# Probability of exactly one ion when implantation stops at the first detection

**Question**

I implant Sb⁺ ions into a silicon site with a pulsed beam. The number of ions in a pulse is Poisson distributed with mean $m$, and each ion that arrives is detected with probability $\eta=$ 0.85. The detector has no dark counts. I send pulses until one of them gives a detection, and then I stop. What is the probability that the site holds exactly one ion? Does it approach one if I make the pulses very weak?

---

**Answer**

The probability is

$$
P_1=\frac{\eta\,m}{e^{m}-1},
$$

and it approaches $\eta$, not one, as $m\to0$. The derivation follows, with the reason for this limit.

## 1. Premises and notation

1. The pulses are numbered $j=1,2,3,\dots$ Pulse $j$ contains $N_j$ ions. The $N_j$ are independent, and each has the Poisson distribution
$$
\Pr(N_j=n)=e^{-m}\frac{m^n}{n!},\qquad n=0,1,2,\dots,\qquad m>0 .
$$
2. Every ion in a pulse enters the site and stays there. The site is empty at the start.
3. Each ion is detected with probability $\eta$, where $0<\eta\le1$, independently of all other ions and of the numbers $N_j$.
4. A pulse counts as detected if at least one of its ions is detected. There are no dark counts, so an empty pulse is never detected.
5. The beam is stopped after the first detected pulse. Its number is called $K$. No limit is set on the number of pulses.

The final content of the site is the sum over all pulses sent, including the undetected ones:

$$
S=N_1+N_2+\dots+N_K .
$$

The quantity sought is $P_1=\Pr(S=1)$. Where a power $0^0$ occurs below, it means 1.

## 2. What a single pulse can do

A pulse with $n$ ions goes undetected if all $n$ ions are missed, which has probability $(1-\eta)^n$. The joint probability that a pulse contains $n$ ions and is undetected is therefore

$$
u_n=e^{-m}\frac{m^n}{n!}(1-\eta)^n ,
$$

and the joint probability that it contains $n$ ions and is detected is

$$
d_n=e^{-m}\frac{m^n}{n!}\left[1-(1-\eta)^n\right].
$$

Three of these values are needed:

$$
u_0=e^{-m},\qquad d_0=0,\qquad d_1=\eta\,m\,e^{-m}.
$$

Summing $u_n$ over $n$ with the exponential series gives the total probability that a pulse is undetected:

$$
u=\sum_{n=0}^{\infty}u_n=e^{-m}e^{m(1-\eta)}=e^{-\eta m}.
$$

An undetected pulse is thus not necessarily an empty pulse. The first has probability $e^{-\eta m}$, the second $e^{-m}$, and for $\eta<1$ the first is larger. The difference is the probability that a pulse puts ions into the site without a signal.

## 3. The procedure ends

The probability that none of the first $J$ pulses is detected is $u^J=e^{-\eta mJ}$. Since $\eta m>0$, this tends to zero as $J\to\infty$. A detected pulse therefore occurs with probability one, and $S$ is defined with probability one.

The procedure ends at pulse $k$ if $k-1$ undetected pulses are followed by a detected one, so

$$
\Pr(K=k)=u^{k-1}(1-u),\qquad k=1,2,\dots
$$

The mean of this geometric distribution is

$$
\langle K\rangle=\frac{1}{1-u}=\frac{1}{1-e^{-\eta m}} .
$$

## 4. Which histories leave exactly one ion

Suppose the procedure ends at pulse $k$. That pulse was detected, and because there are no dark counts it contains at least one ion. The condition $S=1$ then leaves no room for any other ion. It holds if and only if

- pulses $1,\dots,k-1$ are all empty, and
- pulse $k$ contains one ion, and this ion is detected.

Empty pulses are undetected by premise 4, so such a history does reach pulse $k$. The pulses are independent, and the probabilities multiply:

$$
\Pr(S=1,\,K=k)=u_0^{\,k-1}d_1=e^{-(k-1)m}\,\eta\,m\,e^{-m}.
$$

The factor for each earlier pulse is $e^{-m}$, the probability of an empty pulse. Putting $e^{-\eta m}$ there would admit histories in which a missed ion already sits in the site.

## 5. Summing over the stopping pulse

The events with different $k$ exclude each other, so their probabilities add. With $0<e^{-m}<1$ the geometric series converges:

$$
P_1=\eta\,m\,e^{-m}\sum_{k=1}^{\infty}e^{-(k-1)m}
=\frac{\eta\,m\,e^{-m}}{1-e^{-m}} .
$$

Multiplying numerator and denominator by $e^{m}$ gives

$$
\boxed{P_1=\frac{\eta\,m}{e^{m}-1}}
$$

The detection probabilities of pulses with two or more ions do not appear in this sum. The result therefore remains the same if premise 3 is relaxed for such pulses, as long as a lone ion is detected with probability $\eta$, independently from pulse to pulse. The procedure still ends with probability one, because each pulse is detected with probability at least $d_1>0$.

## 6. The limit of weak pulses

The exponential series gives $(e^m-1)/m=1+m/2+\dots$, which tends to 1 as $m\to0$. Hence

$$
\lim_{m\to0^+}P_1=\eta .
$$

The reason is visible when the condition $S=1$ is split into two events:

- $A$: the detected pulse contains exactly one ion.
- $B$: all pulses before the detected pulse are empty.

For event $A$, the content of the final pulse has the distribution of a pulse given that it is detected:

$$
\Pr(A)=\frac{d_1}{1-u}=\frac{\eta\,m\,e^{-m}}{1-e^{-\eta m}} .
$$

For event $B$, the sum runs over histories with $k-1$ empty pulses followed by any detected pulse:

$$
\Pr(B)=\sum_{k=1}^{\infty}e^{-(k-1)m}\left(1-e^{-\eta m}\right)
=\frac{1-e^{-\eta m}}{1-e^{-m}} .
$$

The product is

$$
\Pr(A)\Pr(B)=\frac{\eta\,m\,e^{-m}}{1-e^{-m}}=P_1=\Pr(A\cap B),
$$

so the two events are independent. Now let $m\to0$. Since $1-e^{-\eta m}=\eta m+O(m^2)$ and $1-e^{-m}=m+O(m^2)$,

$$
\Pr(A)\to1,\qquad \Pr(B)\to\eta .
$$

Weak pulses make it certain, in the limit, that the *detected pulse* held one ion. They do not make it certain that the *site* holds one ion. A weaker pulse is less likely to deposit a missed ion, but more pulses are needed before a detection. From $1-e^{-x}<x$ for $x>0$,

$$
\langle K\rangle=\frac{1}{1-e^{-\eta m}}>\frac{1}{\eta m},
$$

so the mean number of pulses grows without bound as $m\to0$. The two effects balance, and $\Pr(B)$ keeps the limit $\eta$. The value $m=0$ itself is excluded, because the procedure would then never end.

The probability $\Pr(A)$ that the detected pulse held exactly one ion is compared here with the probability $P_1$ that the site does, as the mean $m$ varies at fixed $\eta=$ 0.85. Towards weak pulses $\Pr(A)$ rises to one, but $P_1$ rises only to $\eta$, the level to which $\Pr(B)$ falls from above.

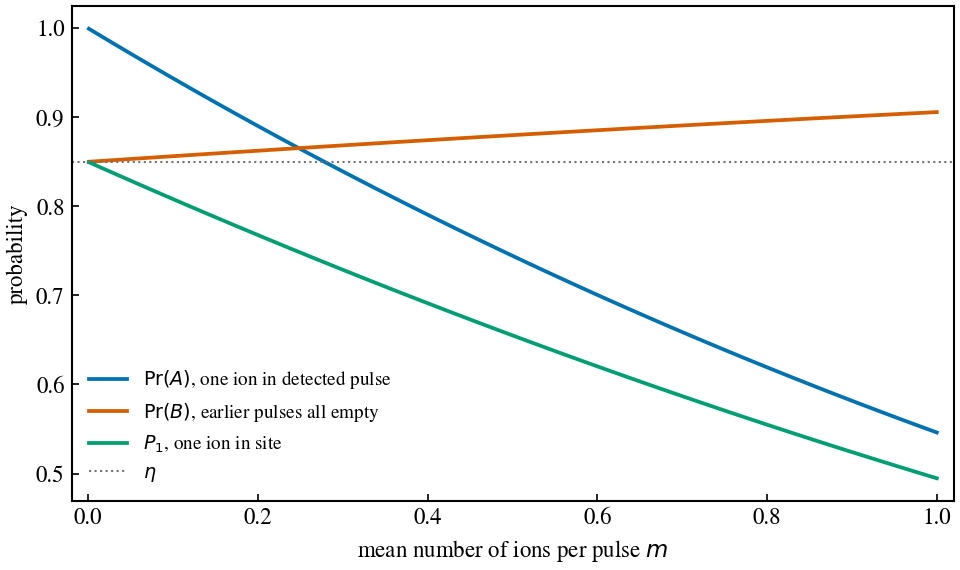

## 7. Where the failures come from

The same result follows from looking at the first *nonempty* pulse. Such a pulse occurs with probability one, since $e^{-mJ}\to0$ as $J\to\infty$. The probability that it contains exactly one ion is

$$
q=\frac{\Pr(N=1)}{\Pr(N\ge1)}=\frac{m\,e^{-m}}{1-e^{-m}}=\frac{m}{e^m-1}.
$$

There are three cases:

| First nonempty pulse | Probability | Final content |
|---|---|---|
| one ion, detected | $\eta q$ | exactly one |
| one ion, missed | $(1-\eta)q$ | two or more |
| two or more ions | $1-q$ | two or more |

In the second case the procedure continues until a later pulse is detected, and that pulse adds at least one ion. The three probabilities add to 1, and the first is $P_1=\eta q$.

As $m\to0$, $q\to1$. The third failure probability vanishes, while the second tends to $1-\eta$. Reducing $m$ removes failures from crowded pulses, but it cannot reveal an ion that the detector has missed.

## 8. A check through the full distribution

The probability of every final content can be collected in the generating function

$$
G(z)=\sum_{s=0}^{\infty}\Pr(S=s)\,z^s,\qquad 0\le z\le1 .
$$

For one pulse, the undetected and detected parts are

$$
U(z)=\sum_n u_nz^n=e^{m[(1-\eta)z-1]},
$$

$$
D(z)=\sum_n d_nz^n=e^{m(z-1)}-e^{m[(1-\eta)z-1]} .
$$

Contents of independent pulses add, so their generating functions multiply. A history with $k-1$ undetected pulses and one detected pulse contributes $U(z)^{k-1}D(z)$. Because $0<U(z)\le U(1)=e^{-\eta m}<1$, the sum over $k$ converges to

$$
G(z)=\frac{D(z)}{1-U(z)} .
$$

**One ion.** Since $D(0)=d_0=0$, the derivative at $z=0$ is

$$
G'(0)=\frac{D'(0)}{1-U(0)}=\frac{\eta\,m\,e^{-m}}{1-e^{-m}},
$$

which is $P_1$ again.

**Two ions.** Comparing the coefficients of $z^2$ in $G(z)[1-U(z)]=D(z)$ gives

$$
P_2(1-u_0)=d_2+P_1u_1 ,
$$

with $d_2=\tfrac12 m^2e^{-m}\eta(2-\eta)$ and $u_1=m(1-\eta)e^{-m}$. Solving for $P_2$,

$$
P_2=\frac{\eta\,m^2}{e^m-1}\left[\frac{2-\eta}{2}+\frac{1-\eta}{e^m-1}\right].
$$

The first term comes from two ions in the detected pulse, the second from one missed ion followed by one ion in the detected pulse. As $m\to0$ the first term vanishes and the second tends to $\eta(1-\eta)$.

**Mean content.** Since $D(z)+U(z)=e^{m(z-1)}$ and $G(1)=1$, differentiating $G(1-U)=D$ at $z=1$ gives

$$
\langle S\rangle=G'(1)=\frac{D'(1)+U'(1)}{1-U(1)}=\frac{m}{1-e^{-\eta m}} .
$$

This equals $m\langle K\rangle$, and it tends to $1/\eta$ as $m\to0$.

**All contents for weak pulses.** At $m=0$ both $D$ and $1-U$ vanish. Their first derivatives with respect to $m$ at that point are $\eta z$ and $1-(1-\eta)z$, and the second is positive for $0\le z<1$. The ratio therefore tends to

$$
G(z)\to\frac{\eta z}{1-(1-\eta)z}=\sum_{s=1}^{\infty}\eta(1-\eta)^{s-1}z^s .
$$

By the continuity theorem for probability generating functions, $\Pr(S=s)\to\eta(1-\eta)^{s-1}$. This is the distribution for ions sent one at a time until one is detected: $s-1$ misses, then one detection.

## 9. How small the mean must be

The derivative of $q=m/(e^m-1)$ is

$$
\frac{dq}{dm}=\frac{e^m-1-m e^m}{(e^m-1)^2}
=-\frac{1}{(e^m-1)^2}\int_0^m t\,e^t\,dt<0 .
$$

Thus $P_1=\eta q$ falls steadily as $m$ increases, and it lies below its limit $\eta$ for every $m>0$. A target probability equal to $\eta$ or higher cannot be met by weakening the beam.

A lower bound follows from the identity

$$
\frac{m}{e^m-1}=\frac m2\coth\frac m2-\frac m2 .
$$

For $x>0$, $\tanh x<x$, so $x\coth x>1$. With $x=m/2$ this gives

$$
\eta\left(1-\frac m2\right)<P_1<\eta .
$$

To keep $P_1$ above $\eta(1-\varepsilon)$, with $0<\varepsilon<1$, it is therefore sufficient to choose $m\le2\varepsilon$.

## 10. Numerical illustration: Sb⁺ into silicon

Take your detection efficiency $\eta=$ 0.85 and an assumed mean of $m=$ 0.1 ions per pulse. The premises of section 1 then give

$$
P_1=\frac{\eta m}{e^m-1}=0.8082.
$$

The three cases of section 7 have these probabilities:

| First nonempty pulse | Probability |
|---|---|
| one Sb⁺ ion, detected | 0.8082 |
| one Sb⁺ ion, missed | 0.1426 |
| two or more Sb⁺ ions | 0.04917 |

The missed single ion is the more probable of the two failures. The detected pulse holds exactly one ion with probability $\Pr(A)=$ 0.9438, but the earlier pulses were all empty with probability $\Pr(B)=$ 0.8563. Their product is the $P_1$ above. The procedure takes 12.3 pulses on average. Weaker pulses would raise the probability of exactly one ion towards 0.85, but not to that value.